# Skewed oxide thickness and the mean tunnel current

**Premises and conventions.** I take a conductive-probe current map of an ultrathin silicon dioxide film on silicon, at fixed bias and with the same contact area at every pixel. A pixel with oxide thickness $t$ carries the current

$$I(t)=I_0\,e^{-bt},$$

with the same $I_0$ and $b>0$ everywhere. Angle brackets are averages over pixels of equal weight. The thickness has mean $t_0$ and standard deviation $s$. I use

$$x=\frac{t-t_0}{s},\qquad a=bs,\qquad E=\frac{\langle I\rangle}{I(t_0)}=\langle e^{-ax}\rangle .$$

If the thickness is Gaussian, then

$$E=e^{b^2s^2/2},\qquad t_I\equiv\frac{\langle tI\rangle}{\langle I\rangle}=t_0-bs^2 .$$

The assumption I examine here is the Gaussian shape, and in particular its symmetry about $t_0$.

## Where the Gaussian enters

The average contains the exponent $-ax-x^2/2$. Completing the square gives

$$-ax-\frac{x^2}{2}=-\frac{(x+a)^2}{2}+\frac{a^2}{2}.$$

The first term is a Gaussian of unchanged width, centred at $x=-a$, and it integrates to one. The second term is the enhancement exponent. The current weighting therefore shifts the distribution rigidly by $-as=-bs^2$. Both results rest on this one step, which needs a quadratic exponent in the distribution.

The integral runs over all $t$, including $t<0$. Because the weighted distribution is centred at $t_0-bs^2$, the share of the integral that comes from negative thickness is

$$f_-=\frac12\,\mathrm{erfc}\!\left(\frac{t_0-bs^2}{\sqrt2\,s}\right).$$

I evaluate it below, so that I don't mistake a tail error for a shape error.

## Dropping the symmetry

I keep $t_0$ and $s$ but allow a skewness $\gamma=\langle x^3\rangle$. Positive $\gamma$ means a longer tail towards thick oxide. I assume that $M(a)=\langle e^{-ax}\rangle$ is finite in an interval around $a=0$, and I expand $L(a)=\ln M(a)$. Its derivatives are

$$L'=\frac{M'}{M},\qquad L''=\frac{M''}{M}-\left(\frac{M'}{M}\right)^2,$$

$$L'''=\frac{M'''}{M}-\frac{3M'M''}{M^2}+2\left(\frac{M'}{M}\right)^3 .$$

At $a=0$ I have $M=1$, $M'=-\langle x\rangle=0$, $M''=\langle x^2\rangle=1$ and $M'''=-\gamma$. Hence $L'(0)=0$, $L''(0)=1$, $L'''(0)=-\gamma$, and

$$\ln E=\frac{b^2s^2}{2}-\frac{\gamma\,b^3s^3}{6}+O(b^4s^4).$$

The second term is the first correction. Relative to the Gaussian exponent its magnitude is $|\gamma|bs/3$. To this order, at fixed $t_0$ and $s$, positive $\gamma$ lowers the mean current and negative $\gamma$ raises it.

The weighted mean follows from the same function. Since $\langle xe^{-ax}\rangle=-M'(a)$,

$$t_I=t_0-sL'(a)=t_0-bs^2+\frac{\gamma\,b^2s^3}{2}+O(b^3s^4).$$

## A distribution that I can sum completely

The expansion is in powers of $bs$, so I want a check at a finite value. I take

$$x=\frac{\gamma}{2}\,G-\frac{2}{\gamma},\qquad \gamma>0,$$

where $G$ has the gamma density $G^{k-1}e^{-G}/\Gamma(k)$ on $G>0$, with $k=4/\gamma^2$. The mean and variance of $G$ are both $k$, and its third central moment is $2k$. So $x$ has mean 0, variance 1 and skewness $\gamma$, as required. The thickness has the lower limit $t_0-2s/\gamma$. If this is positive, no negative thickness occurs.

With $\langle e^{-uG}\rangle=(1+u)^{-k}$ and $u=\gamma bs/2$, I get

$$\ln E=\frac{4}{\gamma^2}\left[u-\ln(1+u)\right],\qquad t_I=t_0-\frac{bs^2}{1+u}.$$

For $0<u<1$ the series $u-\ln(1+u)=u^2/2-u^3/3+u^4/4-\dots$ alternates with decreasing terms. Its first two terms reproduce the Gaussian exponent and the skewness correction. The remainder is therefore positive and smaller than the next term:

$$0<\ln E-\left(\frac{b^2s^2}{2}-\frac{\gamma b^3s^3}{6}\right)<\frac{\gamma^2b^4s^4}{16}.$$

## Size for the model oxide

All four parameters are assumed: $t_0=$ 1.5 nm, $s=$ 0.12 nm, $b=$ 10 nm⁻¹ and $\gamma=$ 0.4. The numbers below belong to this model film. They give $bs=$ 1.2 and $u=$ 0.24.

First the tail. For the Gaussian, $f_-=$ 6.6 × 10⁻³⁰, so negative thickness does not account for the differences below. The gamma distribution starts at 0.90 nm, which is positive.

The Gaussian exponent is 0.720 and the skewness term is −0.115. The enhancement changes as follows:

- Gaussian: $E=$ 2.05
- with the first correction: $E=$ 1.83
- full gamma distribution: $E=$ 1.86

The first correction lowers the predicted mean current by 11 %. The full gamma result is 9.3 % below the Gaussian one.

For the current-weighted mean thickness I find 1.356 nm from the Gaussian, 1.391 nm with the first correction and 1.384 nm from the full gamma distribution. The skewness moves the weighted mean back towards $t_0$.

I now vary $s$ at fixed $b$, $t_0$ and $\gamma$:

| $s$ (nm) | $E$, Gaussian | $E$, first correction | $E$, full gamma |
|---|---|---|---|
| 0.060 | 1.197 | 1.180 | 1.181 |
| 0.12 | 2.054 | 1.831 | 1.863 |
| 0.18 | 5.053 | 3.425 | 3.717 |

From the first row to the last, $s$ triples. The Gaussian exponent grows ninefold and the skewness term grows 27-fold, so the shape of the distribution matters more as the film gets rougher.

How rough can the film be before the Gaussian formula visibly overstates the mean current? The plot shows $E$ against $s$ for the three forms, at fixed $b=$ 10 nm⁻¹ and $\gamma=$ 0.4. The curves nearly coincide at small $s$; as they separate, the first correction stays much closer to the full gamma result than the Gaussian does, and slightly below it.

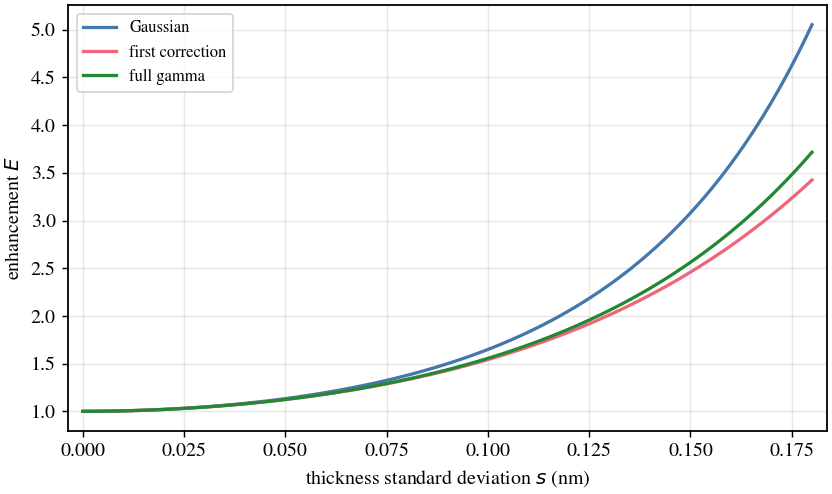

## What this does to an inferred roughness

Suppose I know $b$ and $E$ and invert the Gaussian formula. The roughness I would report is

$$s_G=\frac{\sqrt{2\ln E}}{b}.$$

Inserting the corrected exponent and expanding to first order in $\gamma$ gives

$$s_G\simeq s\left(1-\frac{\gamma bs}{6}\right).$$

For the model film, the full gamma value of $E$ returns $s_G=$ 0.112 nm instead of the true 0.12 nm. With $I(t_0)$ known, the mean current fixes only $\ln E$, which contains both $s$ and $\gamma$, so it cannot separate a smoother symmetric film from a rougher skewed one. A thickness histogram supplies the missing $\gamma$, and the correction $-\gamma b^3s^3/6$ then follows without a new fit parameter.